\section*{Which way does the wall-loss rate move?}

Oxygen atoms (16 amu), dilute in nitrogen, flow at mean velocity $v=20$ m/s and 300 K through an alumina-coated tube of radius $r=1$ cm. For this model system we assume a diffusion coefficient $D=150$ cm$^2$/s at the starting pressure and a loss probability $\gamma=0.01$ per wall collision.

Premises: developed laminar flow, no gas-phase loss, $\gamma\ll1$, a mean free path much shorter than $r$, and no axial diffusion in the steady balance.

\textbf{Question.} How does the steady loss rate $k_\mathrm{obs}$ respond if one condition changes and the others are held?
\begin{itemize}
\item[(a)] The pressure doubles.
\item[(b)] A new coating doubles $\gamma$.
\item[(c)] The radius is halved.
\item[(d)] The mean velocity doubles.
\end{itemize}

\subsection*{The result to use}

Beyond the entry region the lowest radial mode $R(x)$ remains, with $x$ the radial position divided by $r$. The flow-weighted mean concentration $\bar c$ then falls as $\exp(-k_\mathrm{obs}z/v)$, and
\begin{equation}
\frac1x\frac{d}{dx}\left(x\frac{dR}{dx}\right)+2(1-x^2)\,\frac{k_\mathrm{obs}r^2}{D}\,R=0,
\qquad R'(1)=-\frac{k_w r^2}{2D}R(1).
\end{equation}
The wall flux is $\gamma\bar u c_s/4$, with $c_s$ the gas concentration at the wall and $\bar u=\sqrt{8k_BT/\pi m}$. The surface-to-volume ratio is $2/r$, so $k_w=\gamma\bar u/(2r)$. A perfectly absorbing wall, $R(1)=0$, gives
\begin{equation}
k_\mathrm{diff}=3.66\,\frac{D}{r^2}.
\end{equation}
In steady state $k_\mathrm{obs}\bar c=k_wc_s$. Approximating transport to the wall by its absorbing-wall coefficient, $k_\mathrm{obs}\bar c=k_\mathrm{diff}(\bar c-c_s)$, and eliminating $c_s$ gives
\begin{equation}
\frac1{k_\mathrm{obs}}=\frac1{k_w}+\frac1{k_\mathrm{diff}}.
\end{equation}

\subsection*{Reasoning}

Let $s=k_\mathrm{obs}/k_\mathrm{diff}$ be the diffusive share of the starting resistance, so $0<s<1$.
\begin{itemize}
\item[(a)] At fixed temperature $D\propto1/p$. The diffusive resistance doubles, so $k_\mathrm{obs}$ falls by the factor $1/(1+s)$, which lies between $1/2$ and 1.
\item[(b)] The wall resistance halves, so $k_\mathrm{obs}$ rises by $2/(1+s)$, less than twofold.
\item[(c)] The wall resistance halves and the diffusive one drops to a quarter. The rate rises by $4/(2-s)$, between twofold and fourfold.
\item[(d)] Neither resistance contains $v$. The rate stays put, while the decay length $v/k_\mathrm{obs}$ doubles.
\end{itemize}

\subsection*{Calculation}

At the start $k_w=315$ s$^{-1}$, $k_\mathrm{diff}=549$ s$^{-1}$ and $s=0.365$. The last column solves the mode equation numerically with its wall condition.

\begin{center}
\begin{tabular}{lccc}
Case & $k_\mathrm{obs}$ (s$^{-1}$), added & Factor, added & Factor, mode \\ \hline
Start & 200 & 1 & 1 \\
(a) $2p$ & 147 & 0.733 & 0.736 \\
(b) $2\gamma$ & 293 & 1.47 & 1.47 \\
(c) $r/2$ & 489 & 2.45 & 2.42 \\
(d) $2v$ & 200 & 1 & 1
\end{tabular}
\end{center}

The two sets of factors differ by at most 1.2\,\%.

Halving the radius and doubling $\gamma$ both double the rate as $s\to0$, but their curves part as $s$ grows, the first rising towards fourfold and the second falling towards no change. Plotted is the factor in $k_\mathrm{obs}$ from the added resistances for each of the four changes, with the other conditions held, against the diffusive share $s$ at the start. The vertical line marks the present tube, $s=0.365$.

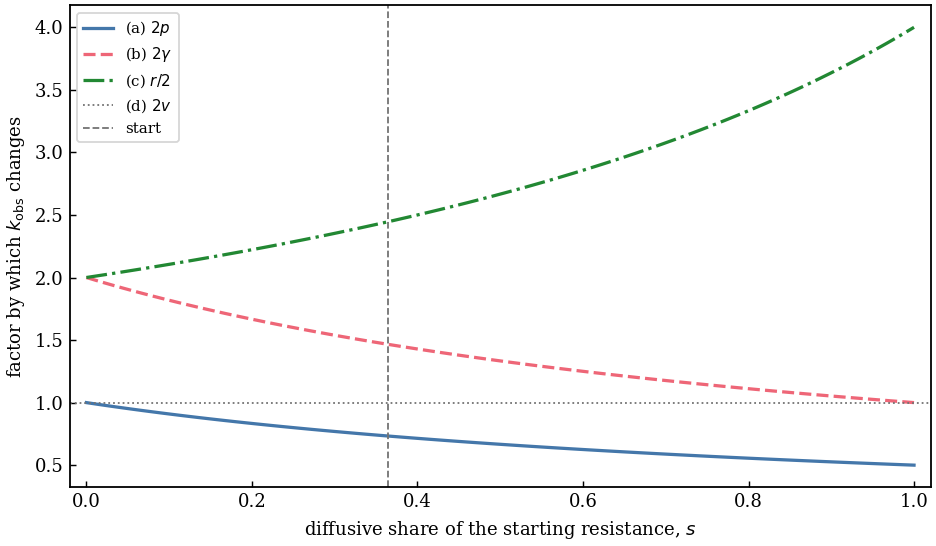

\subsection*{What velocity does to a pulse}

For weak wall loss, $k_wr^2/D\to0$, a pulse observed at times much longer than $r^2/D$ spreads axially with the Taylor--Aris coefficient
\begin{equation}
D_\mathrm{eff}=D+\frac{v^2r^2}{48D}.
\end{equation}
For a non-reacting tracer with the same assumed $D$, change (d) raises $D_\mathrm{eff}$ from 706 to 2370 cm$^2$/s. The Taylor term is not added to the steady balance, because the velocity profile already enters the mode equation.